# Group index of a TE slab mode from the material group indices

The group index of a guided mode sets its delay per unit length. For a TE mode of a lossless slab it follows from one mode calculation at one frequency, without repeating that calculation at neighbouring frequencies:

$$
n_{\rm eff}\,n_{g}=\sum_i n_i\,n_{g,i}\,f_i ,\qquad f_i=\frac{\int_i |E|^2\,dx}{\int_{-\infty}^{\infty}|E|^2\,dx}.
$$

Here $n_i$ and $n_{g,i}$ are the refractive index and group index of the material in layer $i$, and $n_{\rm eff}$ and $n_g$ are those of the mode.

## Premises and conventions

1. The slab is a stack of finitely many uniform, isotropic, nonmagnetic layers with interfaces normal to $x$. The two outermost layers extend to infinity. The interface positions do not depend on frequency.
2. Each index $n_i(\omega)$ is real and positive, and differentiable at the frequency $\omega$ of interest.
3. The field is $E_y=E(x)\,e^{i(\beta z-\omega t)}$ with $\beta>0$ and no dependence on $y$. This is the TE polarisation.
4. The mode is guided: $\beta$ exceeds $\omega n_i/c$ in both outermost layers, so $E$ decays exponentially there. Near $\omega$ the mode is followed along a branch on which $\beta$ is continuous.

The effective index and the group indices are defined by

$$
\beta=\frac{\omega n_{\rm eff}}{c},\qquad n_g=c\,\frac{d\beta}{d\omega},\qquad n_{g,i}=\frac{d(\omega n_i)}{d\omega}=n_i+\omega\frac{dn_i}{d\omega}.
$$

## Step 1: the mode equation

Maxwell's equations in a layer give $\nabla\times\nabla\times\mathbf E=(\omega n_i/c)^2\,\mathbf E$. The field has the single component $E_y$, which does not depend on $y$, so $\nabla\cdot\mathbf E=0$ and the double curl reduces to $-\nabla^2\mathbf E$. With $k_i=\omega n_i/c$,

$$
E''+\left(k_i^2-\beta^2\right)E=0\quad\text{in layer } i .
$$

At an interface the tangential field $E_y$ is continuous. The tangential magnetic field $H_z$ is proportional to $E'$ with the same factor in every layer, because the layers are nonmagnetic. Hence $E$ and $E'$ are both continuous.

The equation has real coefficients, and its decaying solution in an outermost layer is unique up to a factor. The mode can therefore be chosen real, and $|E|^2=E^2$.

## Step 2: compare two frequencies

Let $E_a,\beta_a,k_{i,a}$ belong to frequency $\omega_a$, and $E_b,\beta_b,k_{i,b}$ to frequency $\omega_b$ on the same branch. Multiply the equation for $E_a$ by $E_b$, multiply the equation for $E_b$ by $E_a$, and subtract:

$$
\left(E_bE_a'-E_aE_b'\right)'+\left(k_{i,a}^2-k_{i,b}^2\right)E_aE_b=\left(\beta_a^2-\beta_b^2\right)E_aE_b .
$$

Integrate over all $x$. The bracket in the first term is continuous at each interface, so the contributions from the two sides cancel. It vanishes at $x\to\pm\infty$ because both fields decay. What remains is

$$
\left(\beta_a^2-\beta_b^2\right)\int_{-\infty}^{\infty}E_aE_b\,dx=\sum_i\left(k_{i,a}^2-k_{i,b}^2\right)\int_iE_aE_b\,dx .
$$

This relation holds for a finite frequency difference.

## Step 3: let the frequencies meet

Set $\omega_b=\omega$, divide by $\omega_a-\omega$, and let $\omega_a\to\omega$.

The overlap integrals converge to integrals of $E^2$ for the following reason. Fix the amplitude of the field at the first interface. The values of $E$ and $E'$ there then determine the field through the stack, layer by layer, and this solution depends continuously on $\beta$ and the $k_i$. In the outermost layers the decay constants stay above a positive bound when $\omega_a$ is close enough to $\omega$. A common decaying exponential thus bounds the products $E_aE_b$, and dominated convergence permits the limit under the integral.

Since $\int E^2dx>0$, the derivative of $\beta^2$ exists and equals

$$
\frac{d\beta^2}{d\omega}=\sum_i\frac{dk_i^2}{d\omega}\,f_i .
$$

No derivative of the mode profile appears.

## Step 4: insert the group indices

The chain rule gives

$$
\frac{dk_i^2}{d\omega}=2k_i\frac{dk_i}{d\omega}=2\,\frac{\omega n_i}{c}\,\frac{n_{g,i}}{c},
\qquad
\frac{d\beta^2}{d\omega}=2\beta\frac{d\beta}{d\omega}=2\,\frac{\omega n_{\rm eff}}{c}\,\frac{n_g}{c}.
$$

The common factor $2\omega/c^2$ cancels, which leaves

$$
\boxed{\,n_{\rm eff}\,n_g=\sum_i n_i\,n_{g,i}\,f_i\,}
$$

The averaged quantity is the product $n_in_{g,i}$, and the weight is the fraction of $\int|E|^2dx$, without a factor of permittivity.

## Step 5: separate confinement from material dispersion

Writing $n_{g,i}=n_i+(n_{g,i}-n_i)$ splits the result into two parts:

$$
n_g=\underbrace{\frac{1}{n_{\rm eff}}\sum_i n_i^2f_i}_{\text{indices held fixed}}+\underbrace{\frac{1}{n_{\rm eff}}\sum_i n_i\,(n_{g,i}-n_i)\,f_i}_{\text{material dispersion}} .
$$

The first part is the group index of the same slab with frequency-independent indices, since $n_{\rm eff}$ and $f_i$ depend on the index values at $\omega$ and not on their slopes.

To see how confinement enters, multiply the mode equation by $E$ and integrate. Integration by parts gives $\int EE''dx=-\int E'^2dx$, so with $k_0=\omega/c$

$$
\sum_i n_i^2f_i=n_{\rm eff}^2+\frac{\int E'^2dx}{k_0^2\int E^2dx}.
$$

The last term is positive. The first part of $n_g$ therefore exceeds $n_{\rm eff}$, by an amount set by the transverse curvature of the mode.

## Numerical illustration: a nitride core in oxide

Take a model slab of the silicon-nitride-in-silica kind: a core of thickness $d$ = 800 nm between two identical, infinitely thick claddings, at a vacuum wavelength $\lambda$ = 1550 nm. The indices and group indices are assumed parameters, so the results belong to this model.

| Layer | assumed $n_i$ | assumed $n_{g,i}$ |
|---|---:|---:|
| Core, $i=1$ | 2.00 | 2.04 |
| Cladding, $i=2$ | 1.44 | 1.46 |

**Solve the mode.** Put $x=0$ at the centre of the core. The fundamental mode is even and has no zero:

$$
E=\cos\frac{2ux}{d}\ \left(|x|\le \tfrac d2\right),\qquad
E=\cos u\;e^{-w(2|x|/d-1)}\ \left(|x|\ge \tfrac d2\right),
$$

with $0<u<\pi/2$. The mode equation in the two materials gives

$$
u^2=\left(\tfrac{k_0d}{2}\right)^2(n_1^2-n_{\rm eff}^2),\qquad
w^2=\left(\tfrac{k_0d}{2}\right)^2(n_{\rm eff}^2-n_2^2).
$$

Their sum is $u^2+w^2=V^2$ with $V=(\pi d/\lambda)\sqrt{n_1^2-n_2^2}$. Continuity of $E'$ requires $w=u\tan u$. Combining the two conditions yields

$$
u=V\cos u,\qquad w=V\sin u,\qquad n_{\rm eff}^2=n_2^2+(n_1^2-n_2^2)\sin^2u .
$$

The function $V\cos u-u$ falls steadily from $V$ to $-\pi/2$ on the interval, so there is one root. The values are $V$ = 2.251, $u$ = 1.074, $w$ = 1.978 and $n_{\rm eff}$ = 1.887.

**Find the fractions.** Integrating the squared field gives

$$
\int_1E^2dx=\frac d2\left(1+\frac{\sin u\cos u}{u}\right),\qquad
\int_2E^2dx=\frac d2\,\frac{\cos^2u}{w},
$$

where the second integral covers both claddings. Since $w=u\tan u$, the term $\sin u\cos u/u$ equals $\sin^2u/w$. Therefore

$$
f_1=\frac{w+\sin^2u}{1+w},\qquad f_2=\frac{\cos^2u}{1+w}.
$$

This gives $f_1$ = 0.9236 and $f_2$ = 0.0764.

**Apply the sum rule.**

| Quantity | Value |
|---|---:|
| Core term $n_1n_{g,1}f_1$ | 3.768 |
| Cladding term $n_2n_{g,2}f_2$ | 0.1606 |
| Sum, $n_{\rm eff}n_g$ | 3.929 |
| Part of $n_g$ with indices held fixed | 2.042 |
| Part of $n_g$ from material dispersion | 0.0403 |
| Mode group index $n_g$ | 2.082 |

**Check by direct differentiation.** Let $\omega_0=2\pi c/\lambda$ and give each material the linear dispersion

$$
n_i(\omega)=n_i(\omega_0)+\left[n_{g,i}(\omega_0)-n_i(\omega_0)\right]\frac{\omega-\omega_0}{\omega_0},
$$

which reproduces the assumed group indices at $\omega_0$. Solving the mode again at relative frequency offsets of ±0.001 and taking the central difference of $\omega n_{\rm eff}$ gives $n_g$ = 2.082, compared with 2.082 from the sum rule.

The mode group index is larger than both material group indices. A plain average $\sum_i n_{g,i}f_i$ would give 1.996, which is too low. With the sum-rule value, the model slab delays a pulse envelope by $n_g/c$ = 6.94 ps per millimetre.

Core thickness $d$ is varied in the plot for the fundamental mode, with the wavelength fixed at $\lambda$ = 1550 nm and the indices and group indices of both materials held at their assumed values. As the core thickens, the sum-rule $n_g$ rises above the core value $n_{g,1}$, passes through a maximum and then falls back towards $n_{g,1}$. The plain average stays below both throughout the range shown.

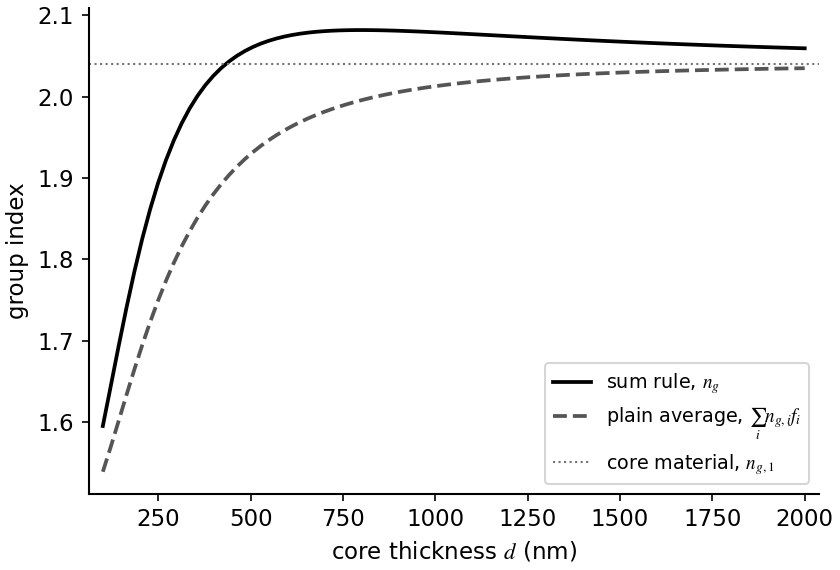

